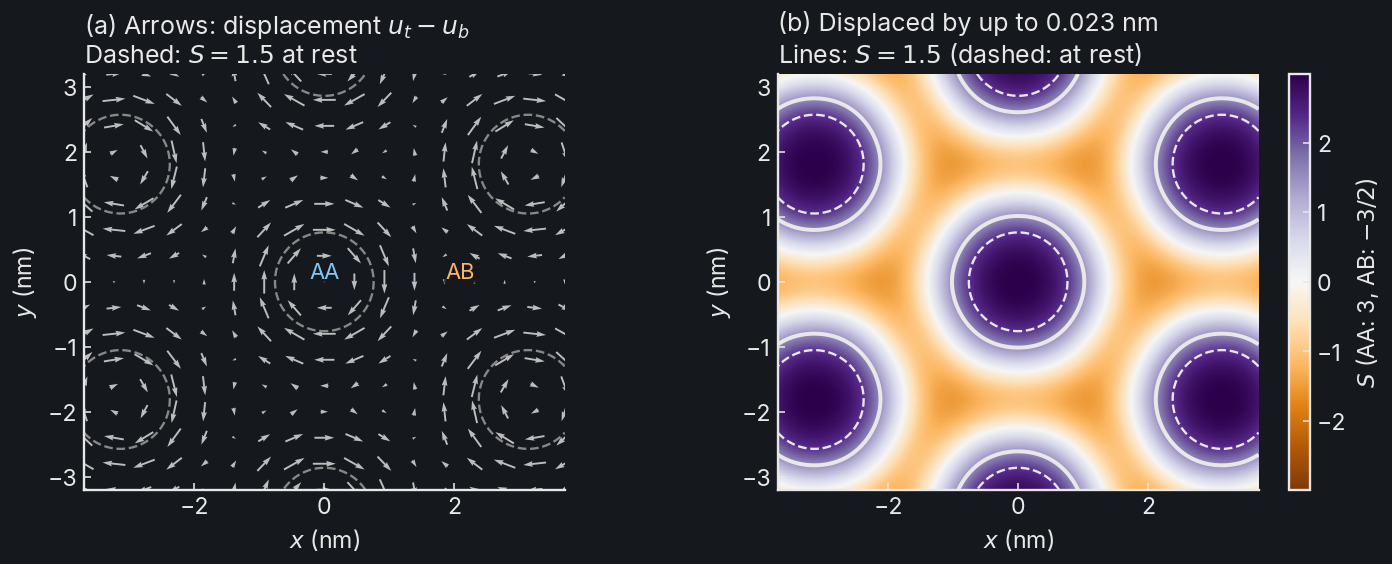

Two MoS₂ layers, the top one turned counterclockwise by $\theta=5^\circ$ relative to the bottom one, form a moiré pattern. How far does this pattern move when the layers shift slightly against each other?

**The pattern at rest.** Let $\mathbf b_j$ ($j=1,2,3$) be shortest reciprocal vectors of the untwisted layer, $120^\circ$ apart. Turning the layers by $\pm\theta/2$ gives vectors $\mathbf b_j^{t}$ (top) and $\mathbf b_j^{b}$ (bottom), with difference and mean

$$\mathbf g_j=2\sin\tfrac\theta2\,\hat{\mathbf z}\times\mathbf b_j,\qquad \mathbf B_j=\cos\tfrac\theta2\,\mathbf b_j .$$

The local stacking is measured by $S=\sum_j\cos\phi_j$, where $\phi_j=\mathbf g_j\cdot\mathbf r$ is the phase between the layers' density waves. The dashed rings are contours of this $S$ around the AA sites.

**Adding the arrows.** Move the layers oppositely, $\mathbf u_t=-\mathbf u_b=\mathbf u/2$, so that the arrows show their relative displacement $\mathbf u=\mathbf u_t-\mathbf u_b$. Each density wave travels with its layer, so

$$\phi_j=\mathbf b_j^t\cdot(\mathbf r-\mathbf u_t)-\mathbf b_j^b\cdot(\mathbf r-\mathbf u_b)=\mathbf g_j\cdot\mathbf r-\mathbf B_j\cdot\mathbf u .$$

This equals $\mathbf g_j\cdot(\mathbf r-\mathbf s)$ if $\mathbf g_j\cdot\mathbf s=\mathbf B_j\cdot\mathbf u$. A quarter turn of both vectors preserves their scalar product, so one $\mathbf s$ serves all three $j$:

$$\boxed{\mathbf s=\frac{1}{2\tan(\theta/2)}\,\hat{\mathbf z}\times\mathbf u}$$

The pattern moves at right angles to the relative displacement of the layers, and $1/(2\tan2.5^\circ)=11.45$ times as far. $\square$

**Testing the direction.** The arrows in (a) are an imposed transverse acoustic pattern. Around the central AA site they run clockwise. A quarter turn counterclockwise points each one outward, so the ring must widen, as the solid line in (b) does.

**Testing the factor.** In (b), go straight up from the centre along $x=0$. Read the heights at which you cross the dashed and the solid line, and divide their difference by 11.45. The quotient is the relative displacement $|\mathbf u|$ at the solid line. The arrows there are nearly the longest in the pattern, so it should match the maximum stated above the panel, within about 0.002 nm if you read the gap to 0.02 nm.

**What the swirls do.** The clockwise swirl at AA partly undoes the counterclockwise twist. A smaller local twist means a coarser moiré, hence the larger AA region. Around the AB label the arrows circulate the other way: the local twist increases and the AB region contracts.

Both changes raise the spatial average of $S$, which is zero at rest. Half a vibration later all arrows reverse and the average falls below zero. If the polarizability contains a term proportional to $S$, it therefore oscillates at the vibration frequency, and this swirling motion can scatter light in a Raman experiment.